# One grain through a metal–insulator transition

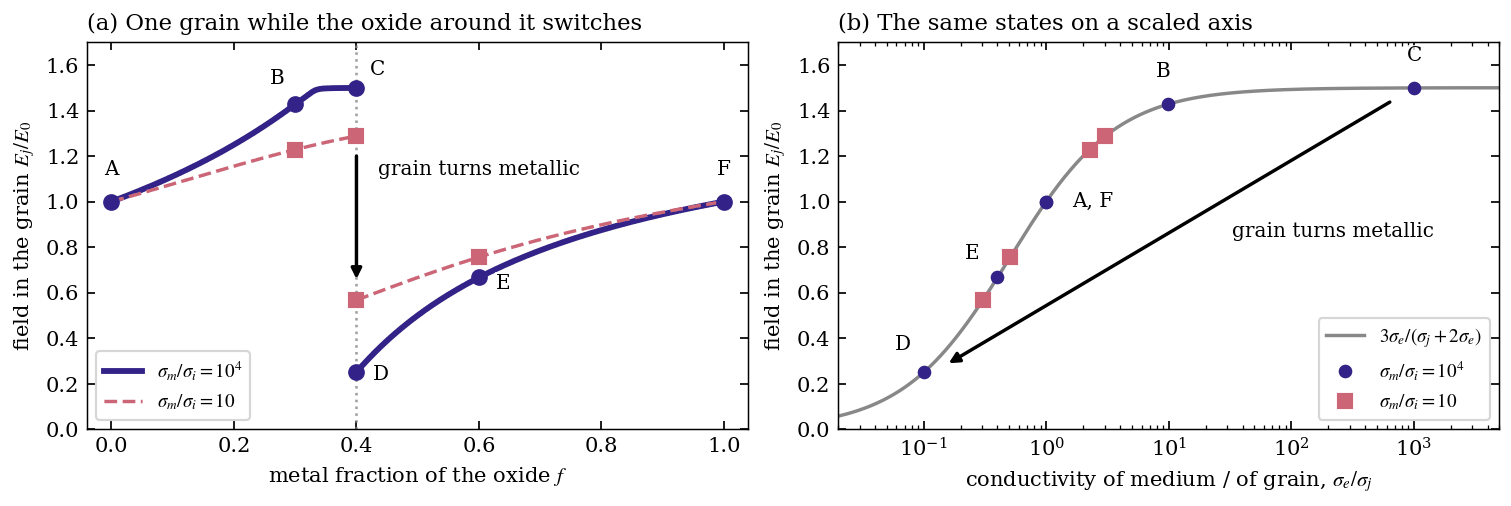

The curves are Bruggeman mean-field results: each spherical grain sits in the average medium of a half-switched oxide. Our grain is set to switch at $f=0.4$. The applied field $E_0$ stays fixed, and $\sigma_m$, $\sigma_i$, $\sigma_j$ and $\sigma_e$ are the conductivities of metal, insulator, grain and medium. Follow the dark blue points.

## Still insulating

**1. From B to C the medium becomes far more conducting. Why does the grain hardly respond?**

In panel (b) the step spans two decades, but on the plateau. Current already flows around the grain, and its pattern is set by the sphere's shape. The potential on the grain's surface, and so the field inside, no longer depends on $\sigma_e$.

## Turning metallic

**2. The field collapses from C to D. Does the grain heat less?**

No. The heights of C and D differ by a factor of about 6, while the grain's conductivity rises by $10^4$. Joule heating per volume, $\sigma_jE_j^2$, therefore grows by about $10^4/6^2\approx280$.

**3. Suppose the grain passes uniformly and slowly through all intermediate conductivities. Is D its hottest-driven moment?**

With $\sigma_e$ fixed, the grain slides down the grey curve, and its heating is proportional to $y^2/x$, with $x$ and $y$ the coordinates in panel (b). This peaks at $x=1/2$, halfway down from the plateau to zero field, where $\sigma_j=2\sigma_e$: a matched load. There $y^2/x=1.125$; at D it is about 0.63. Heating thus overshoots its final value by a factor of 1.8.

**4. How many more neighbours must switch before the metallic grain heats that strongly again?**

Now $\sigma_j=\sigma_m$ is constant, so the field must rise by $\sqrt{1.8}\approx1.34$ above D. The lower blue branch in panel (a) gets there near $f=0.43$: another 3% of the volume. This steep recovery belongs to the model's threshold at $f=1/3$; in a real grain structure, metallic paths may connect at a different fraction, which would shift the estimate.